\section*{Conventions and the basic function}

I follow the decomposition energy of a lithium compound in contact with a lithium reservoir, and ask how it scales with voltage and with the stability of the compound. Lithium is exchanged and all other elements are conserved. Energies are per formula unit and independent of temperature, and $pV$ work is left out. The voltage $V$ is measured against lithium metal, so that
\begin{equation}
\mu_{\mathrm{Li}}=\mu^0_{\mathrm{Li}}-eV,\qquad e>0 .
\end{equation}
A product set $s$ has energy $E_s$ and holds $\Delta N_s$ more lithium atoms than the phase. The phase itself counts as a product set, with $\Delta N=0$. I define
\begin{equation}
E_D(V)=\min_s\left[E_s-E_{\mathrm{ph}}-\Delta N_s\,\mu_{\mathrm{Li}}\right]
=\min_s\left[\Delta E_s+\Delta N_s\,eV\right],
\label{eq:def}
\end{equation}
with $\Delta E_s=E_s-E_{\mathrm{ph}}-\Delta N_s\mu^0_{\mathrm{Li}}$. A negative $E_D$ means that decomposition lowers the energy. With finitely many competing phases, $E_D$ is the minimum of finitely many straight lines, hence concave and piecewise linear. Its slope is $-\Delta N_s$ against $\mu_{\mathrm{Li}}$ and $+e\Delta N_s$ against $V$.

Adding $k$ atoms of lithium metal to a product set changes the bracket by $k\,eV$. For $V<0$ this has no lower bound, so I keep $V\ge 0$, where lithium metal can be dropped from the products.

\textbf{Phase on the hull.} Every set with $\Delta N_s=0$ has $\Delta E_s\ge 0$. Then $E_D=0$ exactly when no line is negative, which gives $V_-\le V\le V_+$ with
\begin{equation}
V_-=\max_{\Delta N_s>0}\frac{-\Delta E_s}{e\,\Delta N_s},\qquad
V_+=\min_{\Delta N_s<0}\frac{\Delta E_s}{e\,|\Delta N_s|} .
\label{eq:edges}
\end{equation}
The lower edge is the highest-voltage lithiation, the upper edge the lowest-voltage delithiation. If $V_-$ is negative, the window starts at $V=0$.

Let the edge reactions take up $a$ and release $b$ lithium atoms. Mixing them with weights $b/(a+b)$ and $a/(a+b)$ gives a product set with $\Delta N=0$ and energy
\begin{equation}
\frac{b}{a+b}\left(-a\,eV_-\right)+\frac{a}{a+b}\left(b\,eV_+\right)
=\frac{ab}{a+b}\,e\,(V_+-V_-)\ge 0 ,
\label{eq:mix}
\end{equation}
so $V_+\ge V_-$.

\textbf{Phase above the hull.} Some set with $\Delta N=0$ has $\Delta E=-E_{\mathrm{hull}}<0$. Its line is horizontal, so $E_D\le -E_{\mathrm{hull}}$ at every voltage and there is no window.

\section*{Dimensional analysis}

The charge enters through the product $eV$, so every quantity left is an energy or a pure number. Two symmetries follow from \eqref{eq:def}. First, multiplying all energies and $eV$ by $\lambda>0$ multiplies $E_D$ by $\lambda$. Second, with energies counted from the elements, each compound of energy $E_i$ with $n_i$ lithium atoms enters as $E_i+n_i\,eV$. The replacement $E_i\to E_i-n_i\varepsilon$, $eV\to eV+\varepsilon$ leaves $E_D$ unchanged, as long as both voltages are non-negative.

I use the first symmetry to fix the unit $eW$, with $W=V_+-V_->0$, and the second to put the origin at $V_-$. While the two edge reactions are the lowest lines outside the window,
\begin{equation}
\frac{E_D}{eW}=\min\left[0,\;a\,x,\;b\,(1-x)\right],\qquad x=\frac{V-V_-}{W}.
\label{eq:collapse}
\end{equation}
The numbers $a$ and $b$ are all that distinguishes two compounds in this form. Doubling the formula unit doubles $a$, $b$ and $E_D$, and leaves $V_\pm$ unchanged.

\section*{A model for Li$_3$PS$_4$}

I assume formation energies from the elements, in eV per formula unit: $-4.5$ for Li$_2$S, $-3.0$ for Li$_3$P, $-2.0$ for P$_2$S$_5$ and $-8.5$ for Li$_3$PS$_4$. These phases and the elements are the whole list of competitors, and the numbers below belong to this model.

With P and S conserved, the minimum over mixtures is reached with at most two phases. Phosphorus sits in P, Li$_3$P or P$_2$S$_5$, and the remaining sulfur in S or Li$_2$S, which makes six sets besides the phase itself. Three of them appear in $E_D$:
\begin{align}
\mathrm{Li_3PS_4}+5\,\mathrm{Li}&\to 4\,\mathrm{Li_2S}+\mathrm{P},\\
\mathrm{Li_3PS_4}+8\,\mathrm{Li}&\to 4\,\mathrm{Li_2S}+\mathrm{Li_3P},\\
\mathrm{Li_3PS_4}&\to 3\,\mathrm{Li}+\tfrac12\,\mathrm{P_2S_5}+\tfrac32\,\mathrm{S}.
\end{align}
Writing $B$ for minus a formation energy, I get
\begin{equation}
eV_-=\frac{4B_{\mathrm{Li_2S}}-B_{\mathrm{Li_3PS_4}}}{5},\quad
eV_+=\frac{B_{\mathrm{Li_3PS_4}}-\frac12B_{\mathrm{P_2S_5}}}{3},\quad
eV_P=\frac{B_{\mathrm{Li_3P}}}{3},
\end{equation}
where $V_P$ is the voltage at which phosphorus turns into Li$_3$P. The numbers are $V_-=1.90$ V, $V_+=2.50$ V, $V_P=1.00$ V and $W=0.600$ V. The decomposition energy is
\begin{equation}
E_D=\min\left[0,\;5e(V-V_-),\;5e(V-V_-)+3e(V-V_P),\;-3e(V-V_+)\right].
\label{eq:lps}
\end{equation}

\section*{Small and large voltage}

\textbf{Just below the window.} At a distance $\eta=V_--V>0$ the leading term is $-5e\eta$. It has no quadratic correction. The first correction is a new line, which enters at $\eta_c=V_--V_P=0.900$ V:
\begin{equation}
E_D=-5e\eta-3e(\eta-\eta_c)\,\Theta(\eta-\eta_c).
\end{equation}
Thus \eqref{eq:collapse} holds down to $x=-1.50$.

\textbf{Toward lithium metal.} For $V<V_P$,
\begin{equation}
E_D=E_D(0)+\Delta N\,eV,\qquad \Delta N=8,\qquad E_D(0)=-(5eV_-+3eV_P)=-12.5\ \mathrm{eV}.
\end{equation}

\textbf{High voltage.} A lithium-free product set releases all $N_{\mathrm{Li}}$ lithium atoms and has the steepest falling line, so it wins at sufficiently large $V$:
\begin{equation}
E_D=-N_{\mathrm{Li}}\,eV\left(1-\frac{\bar V}{V}\right).
\label{eq:high}
\end{equation}
Here $\bar V$ is the lowest mean extraction voltage among these sets, and $\bar V/V$ is the relative correction to the leading term. For Li$_3$PS$_4$ the upper edge reaction already removes all lithium, so $\bar V=V_+$ and \eqref{eq:high} holds from the edge onward. At $V=4.0$ V it gives $E_D=-4.50$ eV.

\section*{Small and large stability}

Now I shift the energy of Li$_3$PS$_4$ by $\delta$ and hold its competitors fixed. Positive $\delta$ destabilises the phase. Each line in \eqref{eq:def}, except that of the phase itself, moves down by $\delta$. While the same edge reactions apply,
\begin{equation}
V_-(\delta)=V_-+\frac{\delta}{5e},\qquad
V_+(\delta)=V_+-\frac{\delta}{3e},\qquad
W(\delta)=W-\frac{8\,\delta}{15\,e}.
\label{eq:delta}
\end{equation}
For $\delta=0.3$ eV the width is $0.440$ V.

\textbf{Loss of the window.} The lowest competing set with $\Delta N=0$ is $\frac32\mathrm{Li_2S}+\frac12\mathrm{P_2S_5}$. It lies above the unshifted phase by
\begin{equation}
D=B_{\mathrm{Li_3PS_4}}-\tfrac12B_{\mathrm{P_2S_5}}-\tfrac32B_{\mathrm{Li_2S}}=0.750\ \mathrm{eV}.
\end{equation}
The mixture in \eqref{eq:mix} is itself a set with $\Delta N=0$, so $D$ cannot exceed $15\,eW/8=1.12$ eV. Equality would let the two edges meet as the window closes. Here $D$ is smaller, and at $\delta=D$ the width is still
\begin{equation}
W_c=W-\frac{8D}{15e}=0.200\ \mathrm{V}.
\end{equation}
For $\delta>D$ the phase lies above the hull by $\delta-D$, and the maximum of $E_D$ is $-(\delta-D)$. The width therefore jumps from $W_c$ to zero, while the maximum of $E_D$ changes continuously.

\textbf{Strong stabilisation.} With $\delta=-\sigma$ and $\sigma>0$, the lower edge falls by $\sigma/(5e)$ until it reaches $V_P$. This happens at $\sigma_1=5e(V_--V_P)=4.50$ eV. Beyond it the reaction with eight lithium atoms sets the edge,
\begin{equation}
V_-(\sigma)=V_P-\frac{\sigma-\sigma_1}{8e},
\end{equation}
until $V=0$ is reached at $\sigma_2=|E_D(0)|$. For $\sigma>\sigma_2$ the window runs from zero to $V_++\sigma/(3e)$. Its width then grows as $\sigma/(3e)$, with the constant correction $V_+$.

\section*{A model for Li$_{10}$GeP$_2$S$_{12}$}

I add Ge, GeS$_2$ and Li$_4$GeS$_4$ to the competitors, with assumed formation energies of $-1.5$ eV for GeS$_2$ and $-10.8$ eV for Li$_4$GeS$_4$. I also assume that Li$_{10}$GeP$_2$S$_{12}$ lies $m=0.5$ eV per formula unit above $2\,\mathrm{Li_3PS_4}+\mathrm{Li_4GeS_4}$.

No competitor holds more than four sulfur atoms per P or Ge atom, and the compound has twelve sulfur atoms for three such atoms. I can therefore assign four sulfur atoms to each P or Ge, and whatever its carrier does not hold goes to S or Li$_2$S. The minimum splits into independent parts:
\begin{equation}
E_D^{\mathrm{LGPS}}=2E_D^{\mathrm{Li_3PS_4}}+E_D^{\mathrm{Li_4GeS_4}}-m .
\label{eq:sum}
\end{equation}
Li$_4$GeS$_4$ is lithiated to $4\,\mathrm{Li_2S}+\mathrm{Ge}$ below $V_-^G=1.80$ V and delithiated to $\mathrm{GeS_2}+2\,\mathrm{S}$ above $V_+^G=2.325$ V, with four lithium atoms exchanged in each case. The slopes of \eqref{eq:sum} are:

\begin{center}
\begin{tabular}{lc}
Voltage range & $\Delta N$ for Li$_{10}$GeP$_2$S$_{12}$\\
\hline
$0$ to $1.000$ V & $+20$\\
$1.000$ to $1.800$ V & $+14$\\
$1.800$ to $1.900$ V & $+10$\\
$1.900$ to $2.325$ V & $0$\\
$2.325$ to $2.500$ V & $-4$\\
above $2.500$ V & $-10$
\end{tabular}
\end{center}

On the flat part both ternary sulfides are inside their windows and $E_D=-m$. Since $E_D\le -E_{\mathrm{hull}}$ and the two sulfides are a closed product set, $E_{\mathrm{hull}}=m$. The phase has no stability window.

Voltage $V$ is varied across the windows of the two ternary sulfides, and $E_D$ is plotted for both and for Li$_{10}$GeP$_2$S$_{12}$, with the assumed formation energies and $m=0.5$ eV held fixed. Each ternary sulfide reaches $E_D=0$ over a range of voltage, whereas the curve of Li$_{10}$GeP$_2$S$_{12}$ levels off at $-m$ where the two ranges overlap and falls away more steeply on either side.

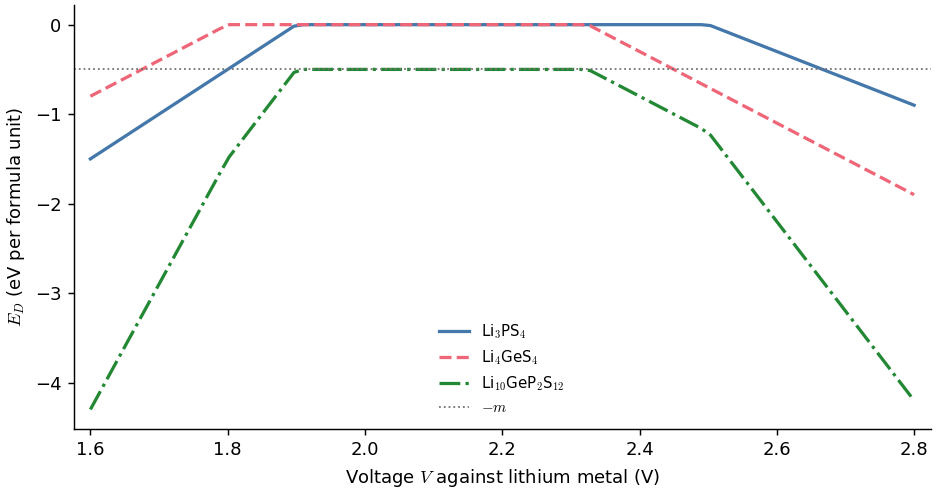

\textbf{A false window.} If I solve the two reactions next to the flat part for zero energy, I get $V_-+m/(10e)=1.95$ V and $V_+^G-m/(4e)=2.20$ V. They enclose an interval, yet $E_D=-m$ throughout it. The hull test at $\Delta N=0$ has to come before \eqref{eq:edges}.

\textbf{Crossover from hull to voltage control.} The voltage term equals the hull term, so that $E_D=-2m$, at
\begin{equation}
V_--\frac{m}{10e}=1.85\ \mathrm{V}
\qquad\text{and}\qquad
V_+^G+\frac{m}{4e}=2.45\ \mathrm{V}.
\end{equation}
Between them $m$ is the larger part of $|E_D|$, and outside them the exchange of lithium is. At $V=0$ I find $E_D=-32.7$ eV. Above $V_+$, \eqref{eq:high} holds with $N_{\mathrm{Li}}=10$ and
\begin{equation}
\bar V=\frac{6V_++4V_+^G-m/e}{10}=2.38\ \mathrm{V},
\end{equation}
which gives $-16.2$ eV at $4.0$ V.

\textbf{The limit $m\to0$.} The flat part rises to zero with its width unchanged, so a window of $0.425$ V appears at once. For $m<0$ the edges move outward by $|m|/(10e)$ and $|m|/(4e)$. These rates hold up to $|m|=10e(V_--V_-^G)=1.00$ eV at the lower edge and $|m|=4e(V_+-V_+^G)=0.700$ eV at the upper edge. There the next reactions take over, with fourteen and ten lithium atoms.

\section*{Lithium activity as the variable}

For a reservoir of lithium activity $a_{\mathrm{Li}}$, $\mu_{\mathrm{Li}}=\mu^0_{\mathrm{Li}}+k_BT\ln a_{\mathrm{Li}}$, hence $eV=-k_BT\ln a_{\mathrm{Li}}$. A window of width $W$ covers
\begin{equation}
n=\frac{eW}{k_BT\ln 10}
\end{equation}
decades of activity. At $300$ K the Li$_3$PS$_4$ model gives $n=10.1$. The width corresponds to a factor $\exp(1)$ in activity when $eW=k_BT$. Under destabilisation the model does not reach this crossover at $300$ K, because $eW_c$ exceeds $k_BT$ and the window vanishes first.